**What is claimed.** Boron moves by the neutral kick-out reaction $B_s + I \rightleftharpoons B_i$, with no vacancies. Let $C$ be the substitutional concentration, $C_0$ its surface value, and $s = C_I/C_I^*$ the interstitial supersaturation, with $s=1$ at the surface. For zero net interstitial flux,

$$D_{\rm eff}(C)=D^*\frac{1+aC_0}{(1+aC)^2},\qquad a=\frac{D^*}{D_I C_I^*}.$$

**What $D^*$ means.** Local equilibrium of the reaction gives $C_{B_i}=K\,C\,C_I$. With $C_{B_i}\ll C$, the boron diffusivity at uniform $s=1$ is $D^*=D_{B_i}KC_I^*$. The boron flux is therefore $-D^*\,\partial(Cs)/\partial x$, with $s$ inside the derivative.

**Which flux vanishes.** The reaction conserves the sum of $I$ and $B_i$, so "net interstitial flux" counts both species. Zero net flux means that each $B_i$ moving inward is balanced by one $I$ moving outward.

**The smallest model.** Take two planes a distance $w$ apart. The outer one has $C=C_0$, $s=1$. The inner one is held at $C_1<C_0$ by removing substitutional boron, and its $s_1$ is free. The inward fluxes are

$$J_B=\frac{D^*}{w}(C_0-C_1s_1),\qquad J_I=\frac{D_IC_I^*}{w}(1-s_1).$$

Setting $J_B+J_I=0$ gives

$$s_1=\frac{1+aC_0}{1+aC_1},\qquad J_B=\frac{D^*}{w}\,\frac{C_0-C_1}{1+aC_1}.$$

Since $C_1<C_0$, $s_1>1$: the incoming boron generates the supersaturation.

**Why two planes suffice.** In a continuous layer of thickness $w$ with the same end concentrations, the steady flux satisfies

$$wJ_B=\int_{C_1}^{C_0}D_{\rm eff}(C)\,dC=D^*\frac{C_0-C_1}{1+aC_1}.$$

This is the two-plane flux for every $w$. Conversely, $-\partial(wJ_B)/\partial C_1$ of the model returns $D_{\rm eff}(C_1)$.

**Why the denominator is squared.** In the continuous layer, zero net flux makes $s(1+aC)$ uniform, so $s=(1+aC_0)/(1+aC)$. Differentiating the product $Cs$ gives

$$J_B=-D^*s\left(1-\frac{aC}{1+aC}\right)\frac{\partial C}{\partial x}=-\frac{D^*s}{1+aC}\,\frac{\partial C}{\partial x}.$$

One factor $1/(1+aC)$ comes from $s$, the other from its gradient. Hence $D_{\rm eff}(C_0)=D^*/(1+aC_0)$ lies below $D^*$ although $s=1$ there. In the tail, $C\to0$, it is $D^*(1+aC_0)$. The tail-to-surface ratio is $(1+aC_0)^2$.

**Numbers.** For a model of boron predeposition in silicon at 950 °C, assume $D^*=$ 2 × 10⁻¹⁵ cm²/s, $D_I=$ 10⁻⁶ cm²/s and $C_I^*=$ 5 × 10¹¹ cm⁻³. Set $C_0=$ 2 × 10²⁰ cm⁻³, $C_1=$ 5 × 10¹⁹ cm⁻³ and $w=$ 10 nm. Then:

| Quantity | Model value |
|---|---|
| $aC_0$ | 0.800 |
| $s_1$ | 1.50 |
| $J_B$ | 2.50 × 10¹¹ cm⁻² s⁻¹ |
| $D_{\rm eff}$ at the surface | 1.11 × 10⁻¹⁵ cm²/s |
| $D_{\rm eff}$ in the tail | 3.60 × 10⁻¹⁵ cm²/s |
| Tail-to-surface ratio | 3.24 |

**What $D_{\rm eff}$ depends on.** At fixed $C$, it grows with $C_0$, because $C_0$ sets the supersaturation. It is thus a function of local concentration for one fixed surface concentration.

$D_{\rm eff}$ drops below $D^*$ at $C=$ 8.54 × 10¹⁹ cm⁻³, whereas $s$ reaches 1 only at the surface, the right-hand edge. The curves show $D_{\rm eff}/D^*$ and $s$ against the local concentration in the continuous layer at zero net interstitial flux, with $C_0=$ 2 × 10²⁰ cm⁻³ and $aC_0=$ 0.800 held fixed. They start together in the tail and separate toward the surface by the factor $1/(1+aC)$ that comes from the gradient of $s$.

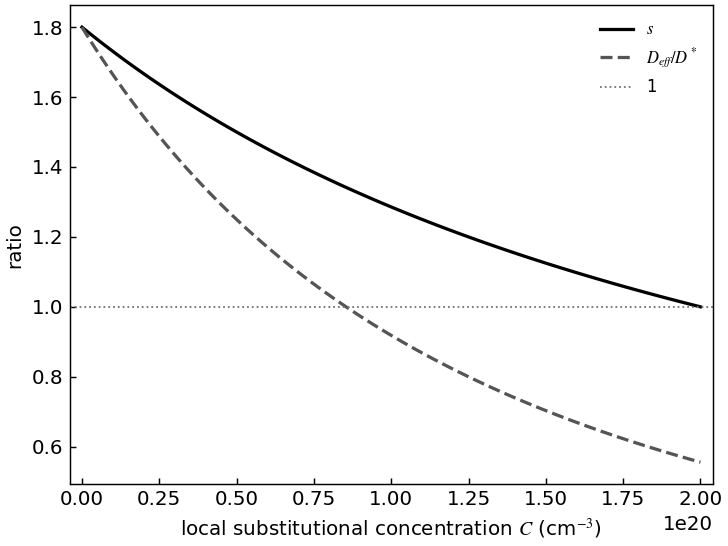

